Error amplification by a temporary common threshold shift: comments in the margin

THE RESULT UNDER COMMENT
Two equally likely Gaussian threshold states of spread s lie at distance d on either side of a read level. While a common shift u is present, the error rate is
P(u) = ½ [Q((d − u)/s) + Q((d + u)/s)].   (1)
For d ≫ s and |u| ≪ d, the amplification A(u) = P(u)/P(0) is approximately
A₀(u) = exp(−u²/(2s²)) cosh(du/s²).   (2)
Here Q(x) = ∫ₓ^∞ φ(z) dz is the upper tail of the standard normal density φ(z) = exp(−z²/2)/√(2π).

Comment 1, on "two states at distance d"
The premises are these. A charge-trap cell in a three-dimensional array holds one of two states, each with probability ½. Its threshold voltage V is compared with a fixed read level V_R: V < V_R is returned as the lower state, V > V_R as the upper state. Without a shift, V is Gaussian with standard deviation s > 0 in both states, with mean V_R − d in the lower state and V_R + d in the upper one, where d > 0. The error rate is the probability that the returned state differs from the written one.

Comment 2, on "temporary" and "common"
Common means that every cell, in either state, has its threshold displaced by the same voltage u during the read. A displacement shared by all cells moves both means by u and leaves both standard deviations at s. Temporary means that u is the value at the moment of the read and later returns to zero, while the stored distributions are unaltered. A repeated read after that return therefore has the error rate P(0). The sign convention is that u > 0 raises thresholds.

Comment 3, on the opposite signs in (1)
Let Z be a standard normal variable. In the lower state V = V_R − d + u + sZ. An error requires V > V_R, that is Z > (d − u)/s, and this has probability Q((d − u)/s).
In the upper state V = V_R + d + u + sZ. An error requires V < V_R, that is Z < −(d + u)/s. Since φ is even, this has probability Q((d + u)/s).
Weighting each by ½ gives (1). At u = 0 the two terms coincide, so P(0) = Q(d/s).

Comment 4, on "one state gains what the other loses"
The gain and the loss cancel to first order in u and not beyond. Because Q′(x) = −φ(x),
dP/du = (1/(2s)) [φ((d − u)/s) − φ((d + u)/s)].
The first density divided by the second is exp(2du/s²). For u > 0 this ratio exceeds 1, so P rises with u. Equation (1) is unchanged when u is replaced by −u, so P rises equally for a negative shift of growing size. Hence A(u) > 1 for every u ≠ 0, whatever the ratio d/s.

Comment 5, on the scaled variables
Put a = d/s and b = u/s. Then
A = [Q(a − b) + Q(a + b)] / (2Q(a)),   (3)
and the estimate (2) reads A₀ = exp(−b²/2) cosh(ab). The two conditions d ≫ s and |u| ≪ d become a ≫ 1 and |b| ≪ a. Neither of them limits b itself or the product ab.

Comment 6, on "use the tail of the Gaussian"
The step hidden in this phrase is a change of variable. In Q(x) write z = x + t with t ≥ 0. Then z²/2 = x²/2 + xt + t²/2, and
Q(x) = φ(x) m(x), with m(x) = ∫₀^∞ exp(−xt − t²/2) dt.   (4)
This holds for every real x. The factor φ carries the steep part of the tail, and m carries the rest.

Comment 7, on the origin of the exponential and the cosh
Expanding the squares gives
φ(a − b)/φ(a) = exp(ab − b²/2),
φ(a + b)/φ(a) = exp(−ab − b²/2).
Inserting (4) into (3) therefore yields
A = exp(−b²/2) · [e^(ab) m(a − b) + e^(−ab) m(a + b)] / (2m(a)).   (5)
If the three values of m are set equal, (5) turns into A₀. What remains to be justified is this replacement, and it has to be justified for the ratio A, since P(u) and P(0) both tend to zero as a grows.

Comment 8, on a form without approximation
By the definition of m,
e^(ab) m(a − b) = ∫₀^∞ exp(−at − t²/2) e^(b(a + t)) dt,
and the other term follows by changing the sign of b. Half their sum contains a hyperbolic cosine, so that
A = exp(−b²/2) · (1/m(a)) ∫₀^∞ exp(−at − t²/2) cosh(b(a + t)) dt.   (6)
No condition on a or b has been used. The function exp(−at − t²/2)/m(a) is positive and integrates to 1 over t ≥ 0. It equals φ(a + t)/Q(a), which is the probability density of the excess t = Z − a under the condition Z > a. Thus st is the voltage by which a misread cell lies beyond the read level when there is no shift. Equation (6) averages cosh(b(a + t)) over these misread cells, and A₀ results from placing all of them at the read level itself, t = 0.

Comment 9, on two bounds for m
For x > 0 the factor exp(−t²/2) in (4) is below 1 when t > 0. Hence
m(x) < ∫₀^∞ e^(−xt) dt = 1/x.
For a lower bound, write (4) as m(x) = exp(x²/2) ∫ₓ^∞ exp(−z²/2) dz. Differentiation gives m′ = xm − 1. A second differentiation gives
m″ = m + xm′ = (1 + x²)m − x.
Differentiating (4) under the integral sign, which the Gaussian factor permits, gives m″ = ∫₀^∞ t² exp(−xt − t²/2) dt > 0. The two expressions for m″ together require m(x) > x/(1 + x²). So, for x > 0,
x/(1 + x²) < m(x) < 1/x.   (7)

Comment 10, on how far misread cells lie beyond the read level
The mean excess is ⟨t⟩ = −m′(a)/m(a) = 1/m(a) − a. By (7), 1/m(a) < a + 1/a, so ⟨t⟩ < 1/a. In volts, the misread cells of the unshifted states lie beyond the read level by less than s²/d on average. This length is shorter than s by the factor s/d, which explains why t = 0 is the natural starting point when d ≫ s.

Comment 11, on "approximately": the lower side
Take b ≠ 0. For t > 0 the argument b(a + t) is larger in size than ab, and cosh grows with the size of its argument. Hence cosh(b(a + t)) > cosh(ab), and (6) gives A > A₀. The estimate (2) thus errs on one known side: it understates the amplification for every nonzero shift.

Comment 12, on "approximately": the upper side
For y ≥ 0 and h ≥ 0,
cosh(y + h) = ½ (e^y e^h + e^(−y) e^(−h)) ≤ e^h cosh y,
because e^(−h) ≤ e^h. Use this with y = a|b| and h = |b|t. The integral in (6) is then at most
cosh(ab) ∫₀^∞ exp(−(a − |b|)t − t²/2) dt = cosh(ab) m(a − |b|).
Therefore A/A₀ ≤ m(a − |b|)/m(a). For |b| < a, (7) bounds the numerator by 1/(a − |b|) and the denominator from below by a/(1 + a²). Together with Comment 11, for 0 < |u| < d,
1 < A(u)/A₀(u) < (1 + s²/d²) / (1 − |u|/d).   (8)
When s/d and |u|/d both tend to zero, the right side tends to 1. This proves (2) under its two stated conditions. At u = 0 both A and A₀ equal 1.

Comment 13, on "u is small, so expand the exponent"
The condition |u| ≪ d does not permit this. The argument of the cosh is
du/s² = (u/d)(d/s)²,
a small number times the square of a large one. It may be small, of order one or large while both conditions hold. The cosh has to be kept whole.

Comment 14, on "the factor exp(−u²/(2s²)) may be dropped"
It may not be dropped under the stated conditions alone. Hold u/s at a fixed nonzero value and let d/s grow. Then |u|/d tends to zero, and both conditions are met ever better. The right side of (8) tends to 1, but exp(−u²/(2s²)) keeps a fixed value below 1. Without this factor the ratio of the estimate to A would not tend to 1.

Comment 15, on very small shifts
Since Q″(x) = xφ(x), the expansion of (3) to second order in b is
A = 1 + (a/m(a)) b²/2 + …,
while the estimate gives
A₀ = 1 + (a² − 1) b²/2 + … .
By (7), a/m(a) lies between a² and a² + 1. The leading term a² is therefore correct for large a, but the −1 is not a valid correction to it: the plain a² lies closer to the true coefficient than a² − 1 does. For d ≫ s and |u| ≪ s²/d, the consistent statement is
A − 1 ≈ d²u²/(2s⁴).
Doubling such a shift multiplies the added errors by four.

Comment 16, on larger shifts and the factor ½
Writing out the cosh gives
A₀ = ½ exp((2d|u| − u²)/(2s²)) · [1 + exp(−2d|u|/s²)].
If d|u| ≫ s², the bracket tends to 1. The exponent equals [d² − (d − |u|)²]/(2s²), which is the logarithm of the density ratio φ((d − |u|)/s)/φ(d/s). The errors then come from the state that was pushed towards the read level, and the ½ is the probability that a cell holds that state.

Comment 17, on which state fails
For u > 0 the lower state is pushed towards the read level. From (4), the ratio of the two conditional error probabilities is
Q(a − b)/Q(a + b) = e^(2ab) m(a − b)/m(a + b).
Equation (4) also gives m′ = −∫₀^∞ t exp(−xt − t²/2) dt < 0, so m falls with x and the last quotient exceeds 1. The lower state therefore fails more often than the upper one by a factor greater than exp(2du/s²). For u < 0 the roles are exchanged.

Comment 18, on moving the read level
Let the read level be moved by v while the shift u is present. The distance from the lower mean up to the read level becomes d − (u − v), and that from the read level up to the upper mean becomes d + (u − v). All formulas above hold with u − v in place of u. The choice v = u restores P(0), and by Comment 4 any other choice gives a larger error rate.

Comment 19, a number: the residual shift after a dummy read
A dummy read is a read whose output is discarded. Suppose that it leaves a residual common shift of u = 20 mV at the read that counts. The model cell has an assumed distance d = 300 mV and an assumed spread s = 60 mV, so the results below belong to this model.

The scaled quantities are d/s = 5, u/s = 0.333 and du/s² = 1.67.
Error rate without the shift: P(0) = 2.87 × 10⁻⁷.
Error rate with the shift, from (1): P(u) = 7.89 × 10⁻⁷.
Amplification from these two rates: A = 2.75.
Estimate (2): A₀ = 2.59.
Upper bound on A from (8): 2.89.

The estimate lies below A by 5.8 % of A, on the side required by Comment 11, and A lies below the bound. The lower state fails 31.7 times as often as the upper one, compared with the lower limit exp(2du/s²) = 28.0 from Comment 17. In this model the residual shift of 20 mV, which is 6.67 % of the distance to the read level, multiplies the error rate by 2.75.

How well does the estimate (2) follow the amplification when the residual shift is smaller or larger than this? The figure shows A, A₀ and the upper bound from (8) against u, with d = 300 mV and s = 60 mV held fixed. All three curves steepen as the shift grows, and A runs between the other two, with A₀ falling further below it in absolute terms.

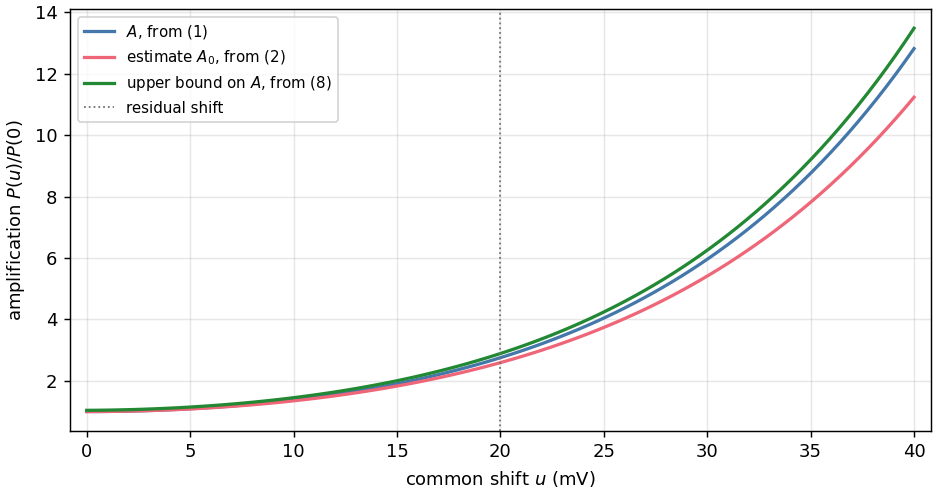

